POROSITY OF TITANIA MADE BY ANNEALING TITANICONE: SOLUTION KEY (25 marks)

QUESTION

A titanicone film of thickness h₀ and density ρ_h covers a flat, rigid substrate. It is annealed in oxygen until its organic component is gone. A porous titania film of thickness h₁ remains. The solid part of this film has density ρ_ox. One gram of titanicone yields w grams of TiO₂.

(a) Find w from the composition of the hybrid. (3 marks)
(b) Find the mass of TiO₂ per unit area, also for a film that is not uniform in depth. (4 marks)
(c) Derive the porosity φ. (5 marks)
(d) Find the smallest possible h₁, and express φ through the shrinkage. (3 marks)
(e) State when the porosity equals the fractional mass loss. (2 marks)
(f) Correct the result for lost titanium, for a solid residue and for a change of area. (3 marks)
(g) Find how an error in each input changes φ. (2 marks)
(h) Evaluate the result for a model film. (3 marks)

PREMISES AND CONVENTIONS

P1. The film covers the same area A before and after the anneal. It neither cracks nor peels, so it shrinks along its thickness alone.

P2. No titanium enters or leaves the film during the anneal.

P3. After the anneal all titanium is present as TiO₂, and the solid contains nothing else.

P4. The skeletal density ρ_ox has one value throughout the annealed film.

The thicknesses h₀ and h₁ run from the substrate to the outer surface of the film and are averaged over the area. The volumes Ah₀ and Ah₁ are therefore envelope volumes, which include any pores.

The density ρ_h is the mass of the hybrid divided by its envelope volume. Voids already present in the hybrid are thus contained in ρ_h.

The density ρ_ox is the mass of TiO₂ divided by the volume of the solid itself. Open and closed pores are both excluded from that volume.

The porosity φ is the total pore volume, open and closed, divided by the envelope volume of the annealed film.

SOLUTION

(a) The oxide yield

The hybrid is assumed to be an ideal network in which each titanium atom has four Ti–O bonds to glycolate groups, and each group OCH₂CH₂O bridges two titanium atoms. One group supplies two of these bonds, so there are 4/2 = 2 groups per titanium atom. The repeat unit is Ti(OCH₂CH₂O)₂, or TiC₄H₈O₄. The charges agree with this count: Ti⁴⁺ is balanced by two groups of charge 2−.

Complete oxidation of one unit reads

Ti(OCH₂CH₂O)₂ + 5 O₂ → TiO₂ + 4 CO₂ + 4 H₂O.

Each side has 1 Ti, 4 C, 8 H and 14 O. The carbon dioxide and the water leave as gases, and one TiO₂ stays for each repeat unit. With m(X) for the mass of a unit X,

w = m(TiO₂)/m(TiC₄H₈O₄)
  = [m(Ti) + 2m(O)]/[m(Ti) + 4m(C) + 8m(H) + 4m(O)].   (1)

The denominator exceeds the numerator by the mass of C₄H₈O₂, so w < 1.

Two of the four oxygen atoms of the unit are counted in the numerator because the product contains two oxygen atoms per titanium atom. Whether these atoms come from the glycolate or from the gas has no effect on w, since the mass of the product is fixed by its formula and by the number of titanium atoms.

[1 mark for the repeat unit, 1 for the balanced reaction, 1 for equation (1).]

(b) The mass of oxide per unit area

Uniform film. The hybrid has envelope volume Ah₀ and mass ρ_h A h₀. By P2 and P3 every titanium atom of the hybrid is found again in TiO₂, so the yield w applies in full. The oxide mass is w ρ_h A h₀. Division by A gives

μ = w ρ_h h₀.   (2)

Non-uniform film. Let z be the height above the substrate in the hybrid, with local density ρ(z) and local yield w(z). A slice of thickness dz has mass ρ(z) dz per unit area and yields w(z) ρ(z) dz of oxide. The sum over all slices is

μ = ∫ w(z) ρ(z) dz, taken from z = 0 to z = h₀.

Define two means, with the same limits on the integrals:

ρ_h = (1/h₀) ∫ ρ(z) dz,
w = ∫ w(z) ρ(z) dz / ∫ ρ(z) dz.

The product w ρ_h h₀ is then equal to μ, and equation (2) keeps its form. The density is averaged over thickness, while the yield is averaged over mass.

As an example, take w(z) = u(1 − kz/h₀) and ρ(z) = r(1 + dz/h₀), with u and r positive, 0 < k < 1 and d > 0. Multiplying out the brackets and integrating term by term gives

μ = u r h₀ [1 + (d − k)/2 − kd/3].

The product of the two thickness means and h₀ would be

u r h₀ (1 − k/2)(1 + d/2) = u r h₀ [1 + (d − k)/2 − kd/4].

This is too large by u r h₀ kd/12. The mass-weighted yield removes the discrepancy.

[2 marks for equation (2) with its reason, 2 for the non-uniform film.]

(c) The porosity

The solid part of the annealed film has mass μ per unit area and density ρ_ox. Its volume per unit area is a length:

h_s = μ/ρ_ox = w ρ_h h₀/ρ_ox.   (3)

This is the thickness that the same oxide would have as a layer without pores on the same area.

By P1 the envelope volume per unit area of the annealed film is h₁. By P3 the envelope contains TiO₂ and pores. The pore volume per unit area is therefore h₁ − h_s. Dividing it by the envelope volume per unit area gives

φ = (h₁ − h_s)/h₁ = 1 − h_s/h₁,

and insertion of equation (3) gives the required result:

φ = 1 − w ρ_h h₀/(ρ_ox h₁).   (4)

The area A has cancelled. Both densities enter through their ratio, and so do both thicknesses, so φ has no dimension.

Pores that are unevenly distributed in depth. Let y be the height above the substrate in the annealed film and p(y) the local porosity. A slice dy contains the oxide mass ρ_ox[1 − p(y)] dy per unit area. By P4 the density can be taken outside the integral from y = 0 to y = h₁:

μ = ρ_ox ∫ [1 − p(y)] dy = ρ_ox h₁(1 − φ), with φ = (1/h₁) ∫ p(y) dy.

Solving for φ gives equation (4) again. In this case φ is the thickness mean of the local porosity.

An explicit profile confirms this. Let w be uniform, let ρ(z) = r(1 + dz/h₀), and let every slice shrink by the same ratio, so that z = y h₀/h₁ and dz = (h₀/h₁) dy. Conservation of titanium in each slice requires ρ_ox(1 − p) dy = w ρ dz, hence

p(y) = 1 − w r(1 + dy/h₁) h₀/(ρ_ox h₁), where dy/h₁ in the bracket is the product of d and y/h₁.

The parameters are taken such that p(y) ≥ 0 everywhere. The mean of y/h₁ over the film is 1/2, so

φ = 1 − w r(1 + d/2) h₀/(ρ_ox h₁).

The thickness mean of the hybrid density is ρ_h = r(1 + d/2), and the expression agrees with equation (4).

[2 marks for equation (3), 2 for the division of the envelope volume, 1 for equation (4).]

(d) Bounds and shrinkage

A pore volume cannot be negative, so h₁ ≥ h_s. The smallest possible thickness is h_s, and it belongs to φ = 0. Since h_s > 0, equation (4) also gives φ < 1. A negative value obtained from data therefore shows that at least one datum or premise is false.

Define the fractional shrinkage s = 1 − h₁/h₀, so that h₁ = h₀(1 − s). Without shrinkage the porosity would be

φ₀ = 1 − w ρ_h/ρ_ox.   (5)

Equation (4) then becomes

φ = 1 − (1 − φ₀)/(1 − s) = (φ₀ − s)/(1 − s).   (6)

For φ₀ > 0 and 0 ≤ s ≤ φ₀ this lies between φ₀ and zero. It falls as s grows, because (1 − φ₀)/(1 − s) grows with s.

The same content can be written as a balance of lengths:

h₀ − h_s = (h₀ − h₁) + (h₁ − h_s).

The left side is the volume per unit area that a pore-free oxide would leave vacant in the original envelope. The first term on the right is the part taken up by shrinkage, and the second is the part that remains as pores.

[1 mark for the smallest thickness, 2 for equation (6).]

(e) Porosity and mass loss

The fractional mass loss of the film is 1 − w. According to equation (4) it equals φ when

w ρ_h h₀/(ρ_ox h₁) = w, that is, when ρ_h h₀ = ρ_ox h₁.

If ρ_h h₀ > ρ_ox h₁, the subtracted term in equation (4) is larger than w, and the porosity is smaller than the mass loss. If the inequality is reversed, the porosity is larger. The fractional mass loss alone thus gives w, but it does not fix φ.

[1 mark for the condition, 1 for the direction of the inequality.]

(f) Corrections when a premise is dropped

In each case φ denotes the value from equation (4), φ′ denotes the true porosity, and the other premises are kept.

Lost titanium. If a fraction λ of the titanium leaves the film, the oxide mass is (1 − λ)μ. Hence

φ′ = 1 − (1 − λ)(1 − φ) = φ + λ(1 − φ).   (7)

For λ > 0 this exceeds φ, so equation (4) underestimates the porosity.

Solid residue. Let a second solid, such as carbon, remain beside the TiO₂ with volume v per unit area. The pore volume per unit area is then h₁ − h_s − v, and

φ′ = φ − v/h₁.

Equation (4) counts the residue as pore volume and overestimates the porosity. Here w still refers to the TiO₂ alone.

Change of area. If the covered area changes from A to αA, the envelope volume is αAh₁, while the solid volume is still Ah_s. Hence

φ′ = 1 − h_s/(αh₁) = 1 − (1 − φ)/α.

For α < 1 the true porosity is smaller than φ.

[1 mark for each correction.]

(g) Errors of the inputs

The quantities w, ρ_h and h₀ stand in the numerator of 1 − φ. If one of them is multiplied by 1 + ε, then 1 − φ is multiplied by the same factor, and φ changes by

Δφ = −(1 − φ)ε.

The quantities ρ_ox and h₁ stand in the denominator. If one of them is multiplied by 1 + ε, with ε > −1, then 1 − φ is divided by 1 + ε, and

Δφ = (1 − φ)[1 − 1/(1 + ε)] = (1 − φ)ε/(1 + ε).   (8)

In the limit of small ε all five inputs act with the same weight, 1 − φ, and differ in sign alone. For the final thickness this limit is the derivative h₁ ∂φ/∂h₁ = h_s/h₁ = 1 − φ.

[1 mark for each group of inputs.]

(h) Numerical illustration: a model titanicone film

The thickness is 100 nm before the anneal and 40 nm after it. The densities are assumed: ρ_h = 1.8 g/cm³ for the hybrid and ρ_ox = 3.9 g/cm³ for the titania skeleton. The composition is the ideal one assumed in part (a). The porosity obtained below is therefore that of the model.

The atomic masses are m(Ti) = 47.867 amu, m(C) = 12.011 amu, m(H) = 1.008 amu and m(O) = 15.999 amu.

Yield. The repeat unit has mass 167.97 amu and TiO₂ has mass 79.86 amu. Equation (1) gives w = 0.4755.

Oxide mass. The hybrid has 0.180 g/m². Equation (2) leaves μ = 0.0856 g/m² of TiO₂.

Skeleton. Equation (3) gives h_s = 21.9 nm. This is smaller than h₁, as part (d) requires.

Porosity. Equation (4) gives

φ = 1 − (21.9 nm)/(40 nm) = 0.451.

Check by shrinkage. Equation (5) gives φ₀ = 0.781, and the shrinkage is s = 0.600. Equation (6) returns φ = 0.451.

Check by counting atoms. The hybrid contains 6.45 × 10¹⁶ titanium atoms per cm². In the skeleton each of them accounts for a volume m(TiO₂)/ρ_ox = 0.0340 nm³. The product of the two numbers, in consistent units, is again h_s = 21.9 nm.

Comparison with the mass loss. The film loses the fraction 1 − w = 0.525 of its mass. Here ρ_h h₀ > ρ_ox h₁, and the porosity is smaller than this fraction, in agreement with part (e).

The plot below shows φ from equation (4) against the final thickness h₁, with h₀ = 100 nm, ρ_h = 1.8 g/cm³, ρ_ox = 3.9 g/cm³ and the yield w held fixed. The porosity rises ever less steeply from nearly zero close to h_s, while the mass loss stays the same. The two are equal at h₁ = ρ_h h₀/ρ_ox = 46.2 nm, and the model film lies on the thinner side of this crossing.

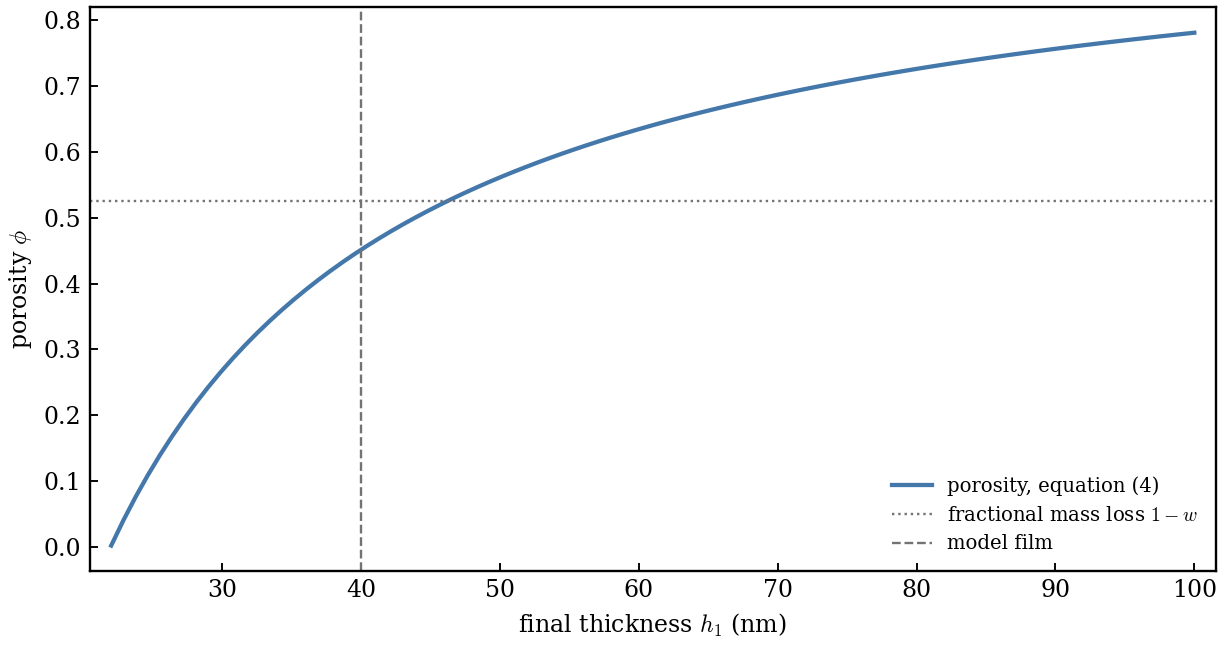

Effect of a reading error. If the final thickness were larger by 1 nm, equation (8) with ε = (1 nm)/(40 nm) would raise the porosity by 0.0134.

[1 mark for w, 1 for h_s, 1 for φ.]

The model film has a porosity of 45.1 %: of its 40 nm thickness, the equivalent of 21.9 nm is solid titania and the equivalent of 18.1 nm is pore space.